# The asymptotic hole of a finite system

## Definitions and statement

Hartree atomic units are used. A molecule has $N$ electrons and clamped nuclei of total charge $Z$ near the origin. Its external potential is $v=-Z/r+O(r^{-2})$ and its Hartree potential is $v_{\mathrm H}=N/r+O(r^{-2})$. Along the adiabatic connection the repulsion is scaled by $\lambda\in[0,1]$, while a local potential $v_\lambda$ keeps the ground-state density $n$ fixed. Thus $v_1=v$, and $v_0=v+v_{\mathrm H}+v_{xc}$ is the Kohn–Sham potential.

Single out a reference electron at $\mathbf r$ and let $X$ collect the space and spin coordinates of the others. Then

$$H_\lambda=-\tfrac12\nabla^2+v_\lambda(\mathbf r)+\lambda U+H'_\lambda,\qquad U=\sum_{j=2}^N\frac1{|\mathbf r-\mathbf r_j|},\tag{1}$$

where $H'_\lambda$ describes $N-1$ electrons with the same $v_\lambda$ and $\lambda$. Brackets denote integration over $X$. The limit $r\to\infty$ is taken in a narrow cone about a direction $\hat{\mathbf r}$, under four premises.

- **P1.** The ground state $\Psi_\lambda$, of energy $E_\lambda$, is a real nondegenerate singlet, and at $\lambda=0$ a closed-shell determinant. The potential $v_\lambda$ has a limit in the cone, chosen as zero.
- **P2.** Among states with $S_z=-\tfrac12$, $H'_\lambda$ has a nondegenerate lowest state $\Theta_0$, with energy $E'_0$, density $n^\lambda_{N-1}$ and a gap $\Delta>0$ above it. The ionisation energy $I_\lambda=E'_0-E_\lambda$ is positive.
- **P3.** The other electrons stay localised: their second moments remain bounded, and matrix elements of $U$ obey the multipole expansion
$$U=\frac{N-1}{r}+\frac{\hat{\mathbf r}\cdot\mathbf D}{r^2}+O(r^{-3}),\qquad \mathbf D=\sum_{j=2}^N\mathbf r_j.\tag{2}$$
- **P4.** The limits are uniform in $\lambda$.

In a singlet both spins of the reference electron give the same spin-summed hole, so take it up. The conditional amplitude $\Phi_{\mathbf r}$ is defined by

$$\Psi_\lambda(\mathbf r\!\uparrow,X)=\sqrt{\frac{n(\mathbf r)}{2N}}\;\Phi_{\mathbf r}(X),\qquad\langle\Phi_{\mathbf r}|\Phi_{\mathbf r}\rangle=1.\tag{3}$$

With $\hat n$ the density operator of the other electrons, the hole and its energy per electron are

$$n^\lambda_{xc}(\mathbf r,\mathbf r')=\langle\Phi_{\mathbf r}|\hat n(\mathbf r')|\Phi_{\mathbf r}\rangle-n(\mathbf r'),\qquad \epsilon_{xc}(\mathbf r)=\frac12\int_0^1\!d\lambda\int\!d^3r'\,\frac{n^\lambda_{xc}(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|},\tag{4}$$

so that $E_{xc}=\int n\,\epsilon_{xc}\,d^3r$. The hole integrates to $-1$, and its value at $\lambda=0$ is the exchange hole $n_x$. With $\phi_h$ the highest occupied Kohn–Sham orbital, the result is

$$n^\lambda_{xc}(\mathbf r,\mathbf r')\to n^\lambda_{N-1}(\mathbf r')-n(\mathbf r'),\qquad n_x(\mathbf r,\mathbf r')\to-|\phi_h(\mathbf r')|^2,\tag{5}$$

$$\epsilon_{xc}\simeq-\frac1{2r},\qquad v_{xc}\simeq-\frac1r.\tag{6}$$

At $\lambda=1$, $n^\lambda_{N-1}$ is the density of the physical cation. At other couplings it belongs to the ion bound by $v_\lambda$.

Suppose that the amplitude collapses, $\|\Phi_{\mathbf r}-\Theta_0\|\to0$. The Cauchy–Schwarz inequality gives

$$\int\Big|\langle\Phi_{\mathbf r}|\hat n(\mathbf r')|\Phi_{\mathbf r}\rangle-n^\lambda_{N-1}(\mathbf r')\Big|\,d^3r'\le2(N-1)\,\|\Phi_{\mathbf r}-\Theta_0\|,$$

which proves the first limit in (5). At $\lambda=0$, $\Theta_0$ is the determinant with the up-spin electron removed from $\phi_h$. Hence $n^0_{N-1}=n-|\phi_h|^2$, which proves the second. Inserting the multipole expansion into (4) then yields

$$\epsilon_{xc}=-\frac1{2r}+\frac{\hat{\mathbf r}\cdot\mathbf p}{2r^2}+o(r^{-2}),\qquad \mathbf p=\int_0^1\!d\lambda\int\mathbf r'\,\big(n^\lambda_{N-1}-n\big)\,d^3r'.\tag{7}$$

Each route must therefore establish two things: the collapse and the tail of $v_{xc}$.

## Route A: expansion in the states of the ion

Expand in the eigenstates $\Theta_k$ of $H'_\lambda$, continuum included, with excitation energies $\Delta_k=E'_k-E'_0$:

$$\sqrt N\,\Psi_\lambda(\mathbf r\!\uparrow,X)=\sum_kf_k(\mathbf r)\,\Theta_k(X),\qquad n=2\sum_kf_k^2.$$

The coefficients $f_k$ are the Dyson amplitudes. Assume $v_\lambda=-Z_\lambda/r+O(r^{-2})$, where $Z_1=Z$ and the other $Z_\lambda$ are unknown. Projecting the Schrödinger equation on $\Theta_k$ and using (2) gives

$$\Big[-\tfrac12\nabla^2-\frac{Q_\lambda}{r}+I_\lambda+\Delta_k+O(r^{-2})\Big]f_k=-\lambda\sum_{l\ne k}\Big[\frac{\hat{\mathbf r}\cdot\mathbf D_{kl}}{r^2}+O(r^{-3})\Big]f_l,\tag{8}$$

with $Q_\lambda=Z_\lambda-\lambda(N-1)$ and $\mathbf D_{kl}=\langle\Theta_k|\mathbf D|\Theta_l\rangle$.

**The slowest channel.** For a function $f\simeq A(\hat{\mathbf r})\,r^\beta e^{-\kappa r}$ with $A\neq0$,

$$\frac{\nabla^2f}{2f}=\frac{\kappa^2}{2}-\frac{\kappa(\beta+1)}{r}+O(r^{-2}).$$

Without its right side, (8) makes channel $k$ decay with the exponent $\sqrt{2(I_\lambda+\Delta_k)}$, which is smallest for $k=0$. Assume that this channel has $A\ne0$ in the cone. Matching the orders $r^0$ and $r^{-1}$ gives

$$f_0\simeq A(\hat{\mathbf r})\,r^\beta e^{-\kappa r},\qquad\kappa=\sqrt{2I_\lambda},\qquad\beta=\frac{Q_\lambda}{\kappa}-1.\tag{9}$$

**The driven channels.** For $k>0$ the right side of (8) contains a source proportional to $f_0/r^2$, which outlasts the homogeneous solution. Acting on $f_0/r^2$, the operator $-\tfrac12\nabla^2-Q_\lambda/r+I_\lambda$ produces a term of order $f_0/r^3$. The source must therefore be balanced by $\Delta_kf_k$:

$$\frac{f_k}{f_0}=-\frac{\lambda\,\hat{\mathbf r}\cdot\mathbf D_{k0}}{\Delta_k\,r^2}+O(r^{-3}).\tag{10}$$

These amplitudes feed back into channel 0 at relative order $r^{-4}$, so (9) is consistent.

By closure, $\sum_{k>0}(\hat{\mathbf r}\cdot\mathbf D_{k0})^2$ is the variance of $\hat{\mathbf r}\cdot\mathbf D$ in $\Theta_0$, which is finite by P3. Since $\Delta_k\ge\Delta$, the leading terms in (10) have a finite sum of squares. Choosing the sign of $\Theta_0$ so that $A>0$,

$$\Phi_{\mathbf r}=\frac{\sum_kf_k\Theta_k}{\big(\sum_kf_k^2\big)^{1/2}}=\Theta_0+O(r^{-2}).$$

This is the collapse, and (5) and (7) follow.

**The potential.** The density tail is $n\simeq2A^2r^{2\beta}e^{-2\kappa r}$. Because $n$ is the same at every coupling, so are $\kappa$ and $\beta$. By (9), $I_\lambda=I_1\equiv I$ and $Q_\lambda=Q_1=Z-N+1$. At $\lambda=0$ this means $Z_0=Z-N+1$, and

$$v_{xc}=v_0-v-v_{\mathrm H}=\frac{-(Z-N+1)+Z-N}{r}+O(r^{-2})=-\frac1r+O(r^{-2}).$$

## Route B: energy balance and the variational principle

Put $\chi=\sqrt n$, insert (3) into the Schrödinger equation and project on $\Phi_{\mathbf r}$ itself. Differentiating the normalisation once and twice gives

$$\langle\Phi_{\mathbf r}|\nabla\Phi_{\mathbf r}\rangle=0,\qquad\langle\Phi_{\mathbf r}|\nabla^2\Phi_{\mathbf r}\rangle=-\|\nabla\Phi_{\mathbf r}\|^2.$$

The cross term in $\nabla^2(\chi\Phi_{\mathbf r})$ thus drops out, and division by $\chi$ leaves

$$v_\lambda+\lambda u_\lambda+t_\lambda+w_\lambda=\frac{\nabla^2\chi}{2\chi}-I_\lambda,\tag{11}$$

where

$$u_\lambda=\langle\Phi_{\mathbf r}|U|\Phi_{\mathbf r}\rangle,\qquad t_\lambda=\tfrac12\|\nabla\Phi_{\mathbf r}\|^2,\qquad w_\lambda=\langle\Phi_{\mathbf r}|H'_\lambda-E'_0|\Phi_{\mathbf r}\rangle.$$

Here $t_\lambda\ge0$ because it is a squared norm, and $w_\lambda\ge0$ by the variational principle.

**The collapse.** Take as a premise the ionisation-energy theorem in the form

$$\frac{\nabla^2\chi}{2\chi}\to I_\lambda\quad\text{in the cone, for each }\lambda.\tag{12}$$

The left side does not depend on $\lambda$, so $I_\lambda=I$. The right side of (11) tends to zero, as do $v_\lambda$ by P1 and $u_\lambda$ by P3. Hence $t_\lambda+w_\lambda\to0$, and since both are nonnegative, each tends to zero.

Split $\Phi_{\mathbf r}$ into its component along $\Theta_0$ and an orthogonal remainder. The remainder has an excitation energy of at least $\Delta$, so

$$0\le1-\langle\Theta_0|\Phi_{\mathbf r}\rangle^2\le\frac{w_\lambda}{\Delta}\to0.\tag{13}$$

With the sign of $\Theta_0$ chosen to make the overlap positive, $\|\Phi_{\mathbf r}-\Theta_0\|\to0$. Again (5) and (7) follow.

**The potential.** The right side of (11) is the same at $\lambda=1$ and $\lambda=0$, so

$$v+u_1+t_1+w_1=v_0+t_0+w_0.$$

By (4), $u_1$ is $v_{\mathrm H}$ plus the potential of the hole at full coupling. Therefore

$$v_{xc}(\mathbf r)=\int\frac{n^{\lambda=1}_{xc}(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'+(t_1-t_0)+(w_1-w_0).\tag{14}$$

Assume that $\Phi_{\mathbf r}$ has an asymptotic expansion in powers of $1/r$ that can be differentiated term by term and has coefficients of finite energy. By (13) it begins

$$\Phi_{\mathbf r}=\Theta_0+\frac{\Phi^{(1)}(\hat{\mathbf r})}{r}+\dots$$

The first term does not depend on $\mathbf r$, so $t_\lambda=O(r^{-4})$. Because $(H'_\lambda-E'_0)\Theta_0=0$, the energy $w_\lambda$ is quadratic in the deviation from $\Theta_0$, so $w_\lambda=O(r^{-2})$. The $1/r$ term of (14) thus comes from the hole, whose charge is $-1$:

$$v_{xc}=-\frac1r+O(r^{-2}).$$

The factor of two in (6) is now explicit. Equation (14) contains the whole potential of a hole, whereas (4) carries the factor $\tfrac12$ that counts each pair once.

## What each route assumes

Both routes use P1–P4. The leading term $-1/(2r)$ of $\epsilon_{xc}$ follows from the charge and localisation of the hole, whatever its shape. The collapse fixes that shape, and with it the dipole $\mathbf p$.

| | Route A | Route B |
|---|---|---|
| States of the ion | complete set | lowest state and gap |
| Coulomb form of $v_\lambda$ | assumed, coefficient derived | derived for $v_0$ |
| Density decay set by $I$ | derived | assumed in (12) |
| Regularity | differentiable power-times-exponential tails, with remainders summable over channels | differentiable expansion of $\Phi_{\mathbf r}$, used for $v_{xc}$ |
| Condition on the direction | $A\ne0$ | (12) holds in the cone |
| Information on the collapse | rate and coefficients, (10) | bound (13) |

The need for a condition on the direction shows in the exchange hole of a closed-shell determinant of real orbitals $\phi_i$:

$$n_x(\mathbf r,\mathbf r')=-\frac{\big[\sum_i\phi_i(\mathbf r)\phi_i(\mathbf r')\big]^2}{\sum_i\phi_i(\mathbf r)^2}.\tag{15}$$

If the reference electron recedes within a nodal surface of $\phi_h$, that orbital drops out of (15), and the hole is built from the lower orbitals.

## A model of LiH along its axis

Place Li at $z=0$ and H at $z=R$, with an assumed distance $R$ = 3 bohr. On them put normalised functions $a$ and $b$ of the form $(\zeta^3/\pi)^{1/2}e^{-\zeta s}$, where $s$ is the distance from the nucleus. The assumed exponents are $\zeta_a$ = 2.7 and $\zeta_b$ = 0.8 per bohr. The four electrons occupy the orthonormal $\sigma$ orbitals

$$\phi_c=a,\qquad\phi_h=\frac{b-Sa}{\sqrt{1-S^2}},\qquad S=\int ab\,d^3r.$$

All numbers below belong to this model. Integration gives $S$ = 0.118 and $z_{ab}=\int z\,ab\,d^3r$ = 0.0457 bohr. The centroid of $\phi_h^2$ is $z_h=(R-2Sz_{ab})/(1-S^2)$ = 3.032 bohr.

For a reference electron at $z$ on the axis, (15) gives the weight $P_c$ of the core orbital in the hole and the centroid $\bar z=-\int z'\,n_x\,d^3r'$:

$$P_c=\frac{\phi_c^2}{\phi_c^2+\phi_h^2},\qquad\bar z=\frac{\phi_h^2\,z_h+2\phi_c\phi_h\,z_{ab}/\sqrt{1-S^2}}{\phi_c^2+\phi_h^2},$$

with the orbitals evaluated at $z$.

| $z$ (bohr) | $P_c$ | $\bar z$ (bohr) |
|---|---|---|
| −6 | 5.77 × 10⁻⁷ | 3.032 |
| −4 | 0.00116 | 3.031 |
| −2 | 0.775 | 0.722 |
| 0 | 0.989 | 0.023 |
| 2 | 0.00387 | 3.026 |
| 4 | 7.81 × 10⁻⁸ | 3.032 |
| 6 | 3.91 × 10⁻¹¹ | 3.032 |

Since $\zeta_a>\zeta_b$, the core weight vanishes at both ends of the axis:

$$P_c\simeq(1-S^2)\Big(\frac{\zeta_a}{\zeta_b}\Big)^3e^{\mp2\zeta_bR}\,e^{-2(\zeta_a-\zeta_b)|z|},\qquad z\to\pm\infty.$$

At equal large distances it is greater on the Li side by the factor $e^{4\zeta_bR}$ = 1.48 × 10⁴. The limit is nevertheless the same: the hole becomes $-\phi_h^2$, centred near H, even when the reference electron leaves past Li. Its dipole is $-z_h$ along the axis, so the exchange energy per electron is

$$\epsilon_x(z)=-\frac1{2|z|}\mp\frac{z_h}{2z^2}+o(z^{-2}),\qquad z\to\pm\infty.$$

Where does the hole sit as the reference electron moves along the axis? The plot shows its centroid $\bar z$ against $z$ for $R$ = 3 bohr, $\zeta_a$ = 2.7 and $\zeta_b$ = 0.8 per bohr. The hole is centred near Li only while the electron is in the region where the core orbital dominates; on either side it switches to $\phi_h$, and $\bar z$ approaches the same limit $z_h$ = 3.032 bohr, close to H.

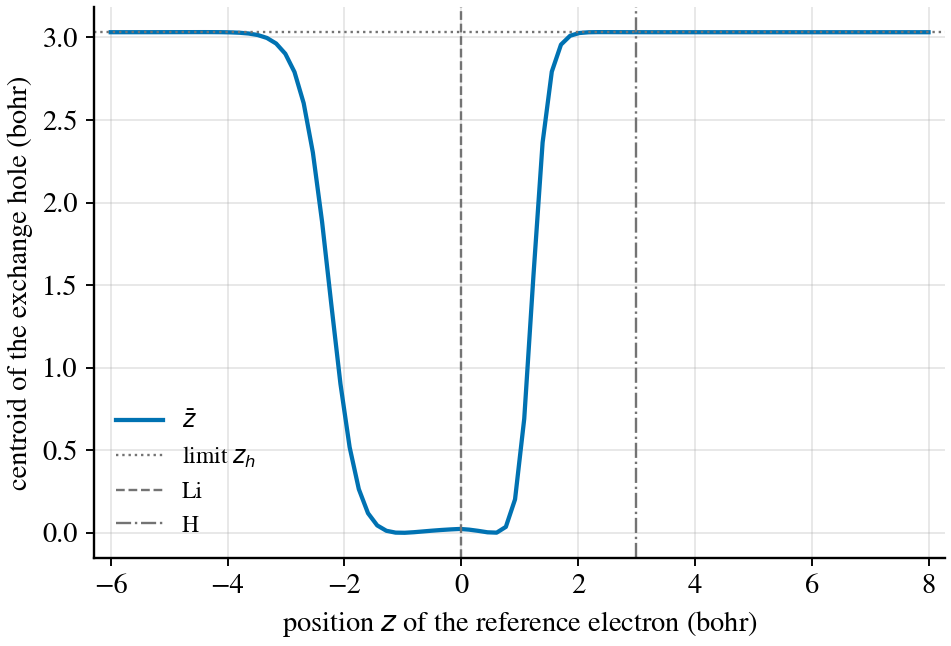

